\section*{Thermochemical error of a predominance boundary}

\paragraph{Premises and signs.}
A metal M forms oxides $\mathrm{MO}_z$, where $z$ is the number of oxygen atoms per metal atom. Each oxide is a pure solid of fixed, known composition and unit activity, and its Gibbs energy is taken as independent of pressure. The solids are in equilibrium, at a fixed and known temperature $T$, with an ideal gas that acts as a reservoir of oxygen at the partial pressure $p$. The symbol $g_z$ denotes the standard Gibbs energy of formation of $\mathrm{MO}_z$ per mole of metal atoms, from the metal and from $\mathrm{O_2}$ at the standard pressure $p^\circ$. With the gas constant $R$ and two compositions $x<y$, write
\begin{equation}
L=\log_{10}\frac{p}{p^\circ},\qquad \Lambda=RT\ln 10,\qquad \delta=y-x>0 .
\end{equation}
One unit of $L$ is called a decade. An error is the value used in a calculation minus the true value, and a tilde marks a quantity calculated from erroneous data.

\subsection*{Problem 1. Where the boundary lies}

Find the oxygen pressure at which $\mathrm{MO}_x$ and $\mathrm{MO}_y$ coexist, and decide which oxide predominates on each side of it.

\paragraph{Solution.}
\emph{On the quantity to be compared.} The two oxides hold different amounts of oxygen for the same amount of metal, so the oxygen drawn from the reservoir has to be counted. Measured from $\mathrm{O_2}$ at $p^\circ$, its chemical potential per mole of O atoms is
\begin{equation}
\mu=\tfrac12 RT\ln\frac{p}{p^\circ}=\tfrac12\Lambda L .
\end{equation}
Forming $\mathrm{MO}_z$ from one mole of metal changes the Gibbs energy of solid and reservoir together by
\begin{equation}\label{eq:omega}
\omega_z=g_z-z\mu=g_z-\tfrac12 z\Lambda L .
\end{equation}
The phase with the lowest $\omega_z$ predominates. Plotted against $L$, each phase is a straight line of slope $-z\Lambda/2$.

\emph{On the factor 2.} The oxidation of one mole of metal atoms from $x$ to $y$ is
\begin{equation}\label{eq:reaction}
\mathrm{MO}_x+\frac{\delta}{2}\,\mathrm{O_2}\longrightarrow\mathrm{MO}_y ,\qquad \Delta_{\mathrm r}G^\circ=g_y-g_x .
\end{equation}
Equation~\eqref{eq:omega} gives $\omega_y-\omega_x=\Delta_{\mathrm r}G^\circ-\delta\Lambda L/2$, which vanishes at
\begin{equation}\label{eq:boundary}
L^*=\log_{10}\frac{p^*}{p^\circ}=\frac{2\,\Delta_{\mathrm r}G^\circ}{\delta\Lambda}.
\end{equation}
The 2 counts the atoms in an oxygen molecule.

\emph{On the two sides.} Eliminating $\Delta_{\mathrm r}G^\circ$ in favour of $L^*$ gives
\begin{equation}\label{eq:side}
\omega_y-\omega_x=\tfrac12\delta\Lambda\,(L^*-L).
\end{equation}
The oxygen-rich phase is therefore the lower one for $L>L^*$, and the oxygen-poor phase for $L<L^*$. The crossing is a boundary of the predominance diagram provided that no third phase has a lower $\omega$ there. Two oxides that meet this condition are called adjacent.

\subsection*{Problem 2. How far an error moves it}

The value used for $\Delta_{\mathrm r}G^\circ$ in reaction~\eqref{eq:reaction} has the error $e$ per mole of metal atoms. The oxides are adjacent both in the true and in the calculated diagram. Find the shift of the boundary, the factor by which its pressure is wrong, and the largest error compatible with a tolerance of $\tau$ decades.

\paragraph{Solution.}
\emph{On the subtraction.} Write Eq.~\eqref{eq:boundary} once with $\Delta_{\mathrm r}G^\circ+e$ and once with $\Delta_{\mathrm r}G^\circ$, and subtract:
\begin{equation}\label{eq:shift}
\Delta L\equiv\tilde L^*-L^*=\frac{2e}{\delta\Lambda}=\frac{2e}{(y-x)\,RT\ln 10}.
\end{equation}
Since $L^*$ is linear in the reaction Gibbs energy, no expansion in $e$ has been made. Both $\Delta_{\mathrm r}G^\circ$ and $p^\circ$ have dropped out, so the shift can be found without knowing where the boundary lies.

\emph{On the sign.} A positive $e$ makes the oxidation look less favourable, and the calculated boundary lies at too high a pressure. If the error is quoted for the reverse reaction, the reduction, it enters Eq.~\eqref{eq:shift} with the opposite sign.

\emph{On the denominator.} The lines $\omega_x(L)$ and $\omega_y(L)$ differ in slope by $\delta\Lambda/2$. Raising one of them by $e$ relative to the other moves their crossing by $e$ divided by that difference. Close compositions give nearly parallel lines, and at fixed $e$ the shift grows as $1/\delta$. In terms of the chemical potential the same statement reads $\Delta\mu^*=e/\delta$, in which the temperature does not appear.

\emph{On the pressure itself.} Raising 10 to the power $\Delta L$ gives
\begin{equation}\label{eq:factor}
\frac{\tilde p^*}{p^*}=\exp\frac{2e}{\delta RT}.
\end{equation}
If a bound $|e|\le E$ is all that is known, the true pressure lies between $\tilde p^*/f$ and $f\tilde p^*$, where $f=\exp[2E/(\delta RT)]$. This interval is symmetric about the calculated value on the logarithmic axis and asymmetric on a linear one. Conversely, $|\Delta L|\le\tau$ requires
\begin{equation}\label{eq:tolerance}
|e|\le\tfrac12\tau\,\delta\Lambda .
\end{equation}

\emph{On the interval between the two boundaries.} For $e>0$ and $L^*<L<\tilde L^*$ the calculation names $\mathrm{MO}_x$, although $\mathrm{MO}_y$ is the lower phase. By Eq.~\eqref{eq:side}, the true difference $\omega_x-\omega_y$ rises linearly across this interval from zero to $e$. For $e<0$ the phases exchange roles. However wide the interval is, the wrongly named oxide lies at most $|e|$ per mole of metal above the other.

\subsection*{Problem 3. Per mole of what}

Show that the shift does not depend on how the reaction is scaled. Then express it through the errors $\eta_1$ and $\eta_2$ in the Gibbs energies of formation per mole of formula units of $\mathrm{M}_a\mathrm{O}_b$ and $\mathrm{M}_c\mathrm{O}_d$, with $b/a<d/c$. Specialise to successive members of the series $\mathrm{M}_n\mathrm{O}_{2n-1}$.

\paragraph{Solution.}
\emph{On scaling.} Multiply reaction~\eqref{eq:reaction} by $N$. It then consumes $\nu=N\delta/2$ moles of $\mathrm{O_2}$, and its Gibbs energy has the error $Ne$. The equilibrium condition becomes $N\Delta_{\mathrm r}G^\circ=\nu\Lambda L^*$, so
\begin{equation}\label{eq:scaled}
\Delta L=\frac{Ne}{\nu\Lambda}=\frac{2e}{\delta\Lambda}.
\end{equation}
The choice $\nu=1$ gives the factor $2/\delta$ a direct meaning. It is the number of metal atoms converted by one oxygen molecule, and each of them contributes the same error. An error quoted per mole of $\mathrm{O_2}$ already contains this factor and is simply divided by $\Lambda$.

\emph{On formula units.} The compositions are $x=b/a$ and $y=d/c$. Dividing each error by the number of metal atoms in its own formula gives
\begin{equation}
\delta=\frac{ad-bc}{ac},\qquad e=\frac{\eta_2}{c}-\frac{\eta_1}{a},
\end{equation}
and Eq.~\eqref{eq:shift} becomes
\begin{equation}\label{eq:formula}
\Delta L=\frac{2\,(a\eta_2-c\eta_1)}{(ad-bc)\,\Lambda}.
\end{equation}
Equal nonzero errors per formula unit therefore fail to cancel when $a\ne c$.

\emph{On the series.} For the members $n$ and $n+1$,
\begin{equation}
ad-bc=n(2n+1)-(2n-1)(n+1)=1 ,
\end{equation}
so that
\begin{equation}\label{eq:series}
\delta=\frac{1}{n(n+1)},\qquad \Delta L=\frac{2n(n+1)\,e}{\Lambda}.
\end{equation}
At fixed error per metal atom, the shift grows quadratically along the series.

\subsection*{Problem 4. Which errors are amplified}

Let each $g_z$ have its own error $\varepsilon_z$. Find the shift when the errors are linear in composition, $\varepsilon_z=\alpha+\beta z$. Then find its standard deviation when $\varepsilon_x$ and $\varepsilon_y$ are random, with standard deviations $\sigma_x$ and $\sigma_y$ and correlation coefficient $\rho$.

\paragraph{Solution.}
\emph{On the meaning of $e$.} The reaction error is the difference $e=\varepsilon_y-\varepsilon_x$. Hence
\begin{equation}\label{eq:slope}
\Delta L=\frac{2}{\Lambda}\,\frac{\varepsilon_y-\varepsilon_x}{y-x}.
\end{equation}
The boundary responds to the slope of the error between the two compositions.

\emph{On linear errors.} For $\varepsilon_z=\alpha+\beta z$ the reaction error is $e=\beta\delta$, and
\begin{equation}\label{eq:linear}
\Delta L=\frac{2\beta}{\Lambda}.
\end{equation}
The constant $\alpha$ cancels, and so does the spacing. All boundaries between these oxides move by the same amount. Errors in the reference states have this form: $g_z$ is the Gibbs energy of the oxide minus that of the metal and minus $z/2$ times that of $\mathrm{O_2}$, so a common error in the metal contributes to $\alpha$, and a common error in the gas contributes to $\beta$.

\emph{On the condition for amplification.} More generally, if $|\varepsilon_y-\varepsilon_x|\le \kappa\delta$ with a constant $\kappa$, Eq.~\eqref{eq:slope} gives $|\Delta L|\le 2\kappa/\Lambda$ at every spacing. The statement that close compositions amplify the error is thus a comparison at fixed $e$. It does not follow from a small $\delta$ alone.

\emph{On random errors.} The variance of the difference is $\sigma_x^2+\sigma_y^2-2\rho\sigma_x\sigma_y$. The shift is proportional to that difference, so for any joint distribution with these moments its standard deviation is
\begin{equation}
\sigma_L=\frac{2}{\delta\Lambda}\sqrt{\sigma_x^2+\sigma_y^2-2\rho\,\sigma_x\sigma_y}.
\end{equation}
For $\sigma_x=\sigma_y=\sigma$ this reduces to
\begin{equation}\label{eq:random}
\sigma_L=\frac{2\sigma}{\delta\Lambda}\sqrt{2(1-\rho)} .
\end{equation}
Independent errors keep the full factor $1/\delta$ and add a factor $\sqrt2$, whereas $\rho=1$ gives no scatter of the boundary. The two separate standard deviations do not determine $\sigma_L$ until $\rho$ is stated.

\subsection*{Problem 5. When the boundary leaves the diagram}

Consider three oxides with $x<y<w$, and put $\delta_1=y-x$ and $\delta_2=w-y$. Find the width of the field of $\mathrm{MO}_y$ on the $L$ axis. How does it change if $g_y$ has the error $e$ while $g_x$ and $g_w$ are correct?

\paragraph{Solution.}
\emph{On the width.} By Eq.~\eqref{eq:side}, the middle phase is the lowest of the three above its crossing $L^*_{xy}$ with $\mathrm{MO}_x$ and below its crossing $L^*_{yw}$ with $\mathrm{MO}_w$. Equation~\eqref{eq:boundary} gives
\begin{equation}
W=L^*_{yw}-L^*_{xy}=\frac{2}{\Lambda}\left(\frac{g_w-g_y}{\delta_2}-\frac{g_y-g_x}{\delta_1}\right).
\end{equation}
Collecting the terms in $g_y$ turns this into
\begin{equation}\label{eq:width}
W=\frac{2}{\Lambda}\left(\frac1{\delta_1}+\frac1{\delta_2}\right)h,\qquad
h=\frac{\delta_2g_x+\delta_1g_w}{\delta_1+\delta_2}-g_y .
\end{equation}

\emph{On the meaning of $h$.} A mixture with the fraction $\delta_2/(\delta_1+\delta_2)$ of its metal in $\mathrm{MO}_x$ and the rest in $\mathrm{MO}_w$ has the overall composition $y$. Thus $h$ is the Gibbs energy, per mole of metal, of decomposing $\mathrm{MO}_y$ into its neighbours without exchange of oxygen with the gas. The field has a positive width when $h>0$, which is assumed from here on.

\emph{On the two edges.} The error in $g_y$ enters the lower oxidation as $+e$ and the upper one as $-e$. The edges move by $2e/(\delta_1\Lambda)$ and $-2e/(\delta_2\Lambda)$, towards each other when $e>0$. Therefore
\begin{equation}\label{eq:dwidth}
\tilde W-W=-\frac{2e}{\Lambda}\left(\frac1{\delta_1}+\frac1{\delta_2}\right),\qquad
\frac{\tilde W}{W}=1-\frac{e}{h}.
\end{equation}
The change in decades depends on the spacings, while the relative change is set by $e/h$.

\emph{On adjacency.} At $e=h$ the calculated field closes. For $e>h$ the calculated diagram shows a direct boundary between $\mathrm{MO}_x$ and $\mathrm{MO}_w$. Equation~\eqref{eq:shift} still gives the displacement of the crossing of $\omega_x$ and $\omega_y$, but $\omega_w$ is now lower at that crossing. For these three phases, the adjacency premise of Problem 2 is met when $e<h$.

\subsection*{Problem 6. The same boundary on a gas-ratio axis}

Let the oxygen pressure be set by an equilibrated ideal mixture of hydrogen and water vapour, with $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. Assume that hydrogen does not enter the solids. Find the error of the boundary in $\log_{10}r$.

\paragraph{Solution.}
\emph{On the change of axis.} Let $G_{\mathrm H}$ be the standard Gibbs energy of $\mathrm{H_2}+\tfrac12\mathrm{O_2}\to\mathrm{H_2O}$. The law of mass action gives
\begin{equation}
\frac{r}{(p/p^\circ)^{1/2}}=\exp\left(-\frac{G_{\mathrm H}}{RT}\right),\qquad
\log_{10}r=\frac{L}{2}-\frac{G_{\mathrm H}}{\Lambda}.
\end{equation}
If $G_{\mathrm H}$ has the error $e_{\mathrm H}$, the boundary ratio $r^*$ is displaced by
\begin{equation}\label{eq:ratio}
\Delta\log_{10}r^*=\frac{1}{\Lambda}\left(\frac{e}{\delta}-e_{\mathrm H}\right).
\end{equation}

\emph{On the missing 2.} A water molecule carries one oxygen atom. For $e_{\mathrm H}=0$ the shift in decades is therefore half that on the oxygen axis, and the error factor in $r^*$ is the square root of that in $p^*$. Both describe the same error $e/\delta$ in $\mu^*$. The error of the gas reaction enters without the factor $1/\delta$.

\subsection*{Problem 7. The boundary between $\mathrm{Ti_3O_5}$ and $\mathrm{Ti_4O_7}$}

Treat $\mathrm{Ti_3O_5}$ and $\mathrm{Ti_4O_7}$ as adjacent stoichiometric phases at $T=1300$~K. The Gibbs energy of the oxidation is too high by $e=1$~kJ per mole of Ti. Find the shift on the oxygen axis and on the gas-ratio axis, with $e_{\mathrm H}=0$. What error is allowed if the boundary is to be placed within $\tau=0.1$ decade? Compare with other pairs of the series at the same $e$.

\paragraph{Solution.}
\emph{On the spacing.} Here $x=5/3$ and $y=7/4$, so $\delta=1/12$. This is the case $n=3$ of Eq.~\eqref{eq:series}. Written for one oxygen molecule, the reaction is
\begin{equation}
8\,\mathrm{Ti_3O_5}+\mathrm{O_2}\longrightarrow 6\,\mathrm{Ti_4O_7}.
\end{equation}
It converts $2/\delta=24$ titanium atoms, so the error is 24~kJ per mole of $\mathrm{O_2}$.

\emph{On the size of the shift.} At this temperature $\Lambda=24.89$~kJ/mol, and Eqs.~\eqref{eq:shift} and~\eqref{eq:factor} give
\begin{equation}\label{eq:ti}
\Delta L=\frac{24e}{\Lambda}=0.964,\qquad \frac{\tilde p^*}{p^*}=9.21 .
\end{equation}
The calculated boundary lies almost one decade too high, although $e$ amounts to just 0.0925~$RT$. A pair with $\delta=1$ would be displaced by 0.0804 decade, one twelfth as much. By Eq.~\eqref{eq:ratio}, the boundary value of the water-to-hydrogen ratio is too high by 0.482 decade, a factor of 3.03.

\emph{On the accuracy needed.} Equation~\eqref{eq:tolerance} requires $|e|\le 104$~J per mole of Ti, or equivalently 2.49~kJ per mole of $\mathrm{O_2}$.

\emph{On the words ``per mole of Ti''.} Equation~\eqref{eq:formula} reads $\Delta L=(6\eta_2-8\eta_1)/\Lambda$ for this pair. An error of 1~kJ per mole of $\mathrm{Ti_4O_7}$ would raise the boundary by 0.241 decade. The same amount per mole of $\mathrm{Ti_3O_5}$ would lower it by 0.321 decade. As a reaction error per mole of $\mathrm{O_2}$, it would raise the boundary by 0.0402 decade.

\emph{On the other pairs.} With each pair treated as adjacent stoichiometric phases at the same $T$ and $e$, Eq.~\eqref{eq:series} gives the following values.

\begin{center}
\begin{tabular}{clccc}
\hline
$n$ & pair & $\delta$ & $\Delta L$ & $\tilde p^*/p^*$\\
\hline
2 & $\mathrm{Ti_2O_3/Ti_3O_5}$ & $1/6$ & 0.482 & 3.03\\
3 & $\mathrm{Ti_3O_5/Ti_4O_7}$ & $1/12$ & 0.964 & 9.21\\
4 & $\mathrm{Ti_4O_7/Ti_5O_9}$ & $1/20$ & 1.61 & 40.5\\
5 & $\mathrm{Ti_5O_9/Ti_6O_{11}}$ & $1/30$ & 2.41 & 258\\
\hline
\end{tabular}
\end{center}

\subsection*{Problem 8. The same pair, with the error traced to the phases}

Keep $T=1300$~K and examine three assumed error models. (a) The errors are $\varepsilon_z=\beta z$, with an assumed $\beta=1$~kJ/mol. (b) They are random, with an assumed $\sigma=1$~kJ per mole of Ti for each phase, and are either independent or correlated with an assumed $\rho=0.99$. (c) The whole error $e=1$~kJ per mole of Ti belongs to $\mathrm{Ti_4O_7}$, and the next phase on the oxygen-rich side is taken to be $\mathrm{Ti_5O_9}$.

\paragraph{Solution.}
\emph{On (a).} The errors of $\mathrm{Ti_3O_5}$ and $\mathrm{Ti_4O_7}$ are 1.67 and 1.75~kJ per mole of Ti. Each exceeds the $e$ of Problem 7, but their difference is 83.3~J/mol. Equation~\eqref{eq:linear} gives a shift of 0.0804 decade in this model.

\emph{On (b).} Equation~\eqref{eq:random} gives $\sigma_L=1.36$ decades for independent errors and $\sigma_L=0.136$ decade for the correlated ones. The uncertainties of the single phases are the same in the two cases, while those of the boundary differ by a factor of ten.

Equations~\eqref{eq:linear} and~\eqref{eq:random} carry models (a) and (b) to any spacing, and the figure plots them against $\delta$ at $T=1300$~K, with $\beta=1$~kJ/mol, $\sigma=1$~kJ/mol and $\rho=0$ or $0.99$, beside the shift for a fixed $e=1$~kJ/mol, on which the four titanium pairs of Problem 7 lie. The shift at fixed $e$ and both standard deviations grow as $1/\delta$ when the compositions approach each other, and the correlation lowers $\sigma_L$ by the same factor at every spacing. Only the errors linear in composition escape this amplification, with a shift of 0.0804 decade throughout.

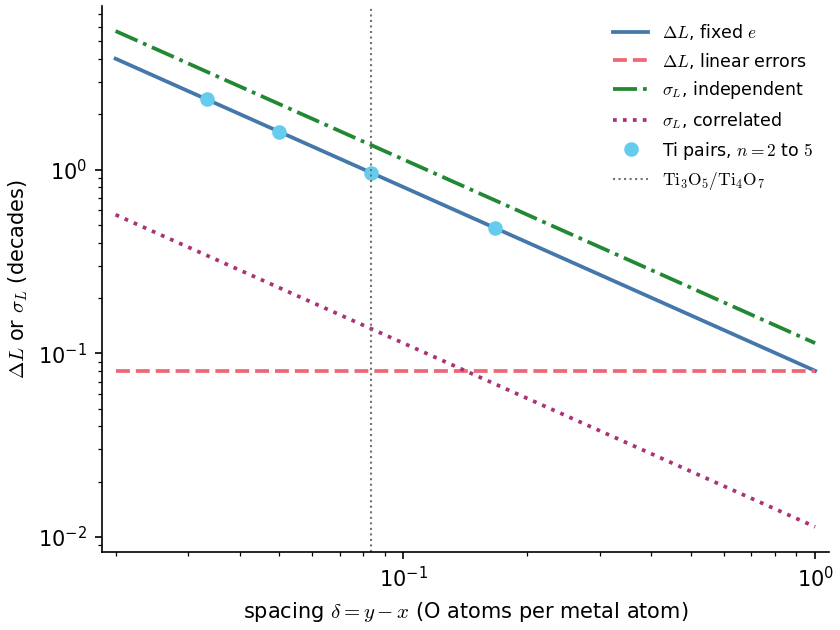

\emph{On (c).} With $w=9/5$, the spacings are $\delta_1=1/12$ and $\delta_2=1/20$. The lower edge of the $\mathrm{Ti_4O_7}$ field rises by 0.964 decade and the upper edge falls by 1.61 decades. Equation~\eqref{eq:dwidth} gives the loss of width,
\begin{equation}
W-\tilde W=\frac{(24+40)\,e}{\Lambda}=2.57 .
\end{equation}
If the true field is narrower than 2.57 decades, then $h<e$ and $\mathrm{Ti_4O_7}$ is absent from the calculated diagram. If it is wider, the phase keeps a field, and Eq.~\eqref{eq:ti} applies: the calculated boundary between $\mathrm{Ti_3O_5}$ and $\mathrm{Ti_4O_7}$ lies at 9.21 times the true oxygen pressure.